A GEDIIS-type energy interpolation, exact for quadratic surfaces: limits and scaling

1. Formula

Store geometries xᵢ, energies Eᵢ and gradients gᵢ. Let Σcᵢ = 1 and x̄ = Σcᵢxᵢ. On a quadratic surface with Hessian H, the linear terms of an expansion about x̄ cancel:

ΣcᵢEᵢ − E(x̄) = ½Σcᵢ(xᵢ − x̄)·H(xᵢ − x̄) = ¼Σᵢⱼcᵢcⱼ(xᵢ − xⱼ)·H(xᵢ − xⱼ).

Since H(xᵢ − xⱼ) = gᵢ − gⱼ, E(x̄) equals

Ẽ = ΣcᵢEᵢ − ¼Σᵢⱼcᵢcⱼ(gᵢ − gⱼ)·(xᵢ − xⱼ),

with i and j summed independently. On any surface Ẽ reproduces the stored energies, so minimising over cᵢ ≥ 0, the convex hull, gives Ẽ ≤ min Eᵢ.

2. Two points

Put h = x₂ − x₁ > 0, c = c₂, ΔE = E₂ − E₁ and Δg = g₂ − g₁ > 0. Then

Ẽ = E₁ + cΔE − ½c(1 − c)hΔg.

The unconstrained minimum is

c* = ½ − ΔE/(hΔg), Ẽ* = (E₁ + E₂)/2 − hΔg/8 − ΔE²/(2hΔg).

On a smooth surface with third derivative t, inserting the term t(x − x₁)³/6 gives

Ẽ − E = th³c(1 − c)(2c − 1)/12 + O(h⁴).

The cubic error peaks at c = ½ ± 1/(2√3), with magnitude |t|h³/(72√3).

3. Dimensional analysis

Model H₂ by a Morse curve E = D(1 − e⁻ʸ)², with y = a(x − xₑ) and equilibrium length xₑ. Place the points at y = μ ∓ s, so s = ah/2; bracketing means |μ| < s. With w = exp(−μ) cosh s > ½,

ΔE = 4D exp(−μ)(1 − w) sinh s,
Δg = 4Da exp(−μ)(2w − 1) sinh s.

The model minimum lies at

y* = μ + (w − 1)/(2w − 1).

Thus D scales energies, 1/a scales lengths, and c* depends on s and μ alone.

4. Width, at μ = 0

Here w = cosh s and

Ẽ*/D = 2w(w − 1) − s(2w − 1) sinh s − (w − 1)² sinh s/[s(2w − 1)].

Small s: expanding gives y* ≈ s²/2 − 11s⁴/24 and Ẽ* ≈ −5Ds⁴/6. The energy error is quartic because 2c* − 1 = y*/s is of order s.

Large s: y* ≈ ½ − ½e⁻ˢ and Ẽ* ≈ −De²ˢ(2s − 1)²/(8s). The position error saturates while the predicted energy diverges. This limit is formal, since x₁ > 0 requires s < axₑ.

The leading position errors s²/2 and ½ cross at s = 1, or h = 2/a.

Compared with its limits s²/2 and ½, the full position error y* at μ = 0 lies below both at every width. It passes smoothly from one to the other and is only 0.26 where they cross. For the parameters assumed below, x₁ reaches zero at s = axₑ = 1.5, and the curve beyond that mark is formal.

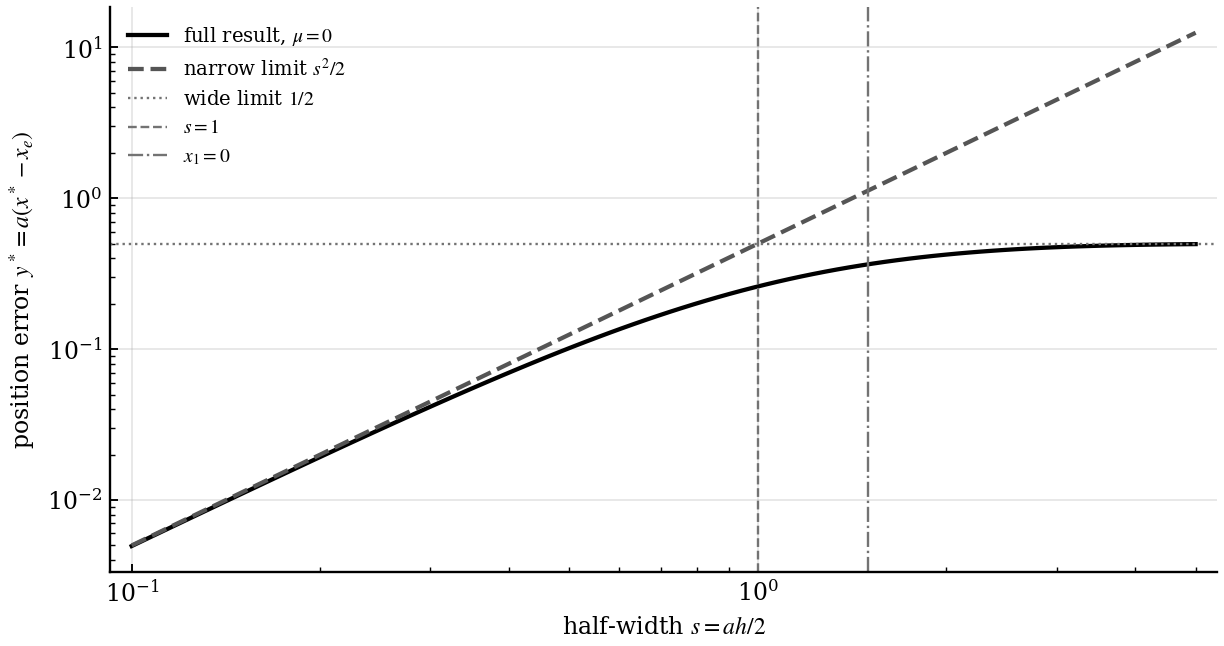

5. Asymmetry

For narrow brackets, y* = (s² − 3μ²)/2 + O(s³), which changes sign at |μ| ≈ s/√3.

As μ → −s, point 2 reaches the true minimum, but y* → −s + (1 − e⁻²ˢ)/2 ≈ −s². This step lies inside the hull and raises the true energy above E₂.

Towards μ = s, write y₁ = −ε. The constraint holds the step at point 1 when c* ≤ 0, that is w ≤ (1 + s)/(1 + 2s), or

ε ≤ ε₀ = s − ln[(1 + 2s) cosh s/(1 + s)].

For small s, ε₀ ≈ s² − 7s³/3; for large s, ε₀ ≈ 1/(2s).

6. Numbers

Assume the model parameters D = 5 eV, a = 2 Å⁻¹ and xₑ = 0.75 Å. The points 0.65 Å and 0.85 Å give μ = 0, s = 0.20 and

E₁ = 0.245 eV, g₁ = −5.41 eV/Å,
E₂ = 0.164 eV, g₂ = 2.97 eV/Å.

Hence c* = 0.548. The new point exceeds xₑ by 0.00965 Å, against 0.0100 Å at leading order. There Ẽ* = −6.67 meV, while the Morse energy is 1.83 meV; both lie below the stored energies.

The width crossover is h = 1 Å. At the present width, a shifted bracket stalls if its inner point lies within ε₀/a = 0.0130 Å of xₑ.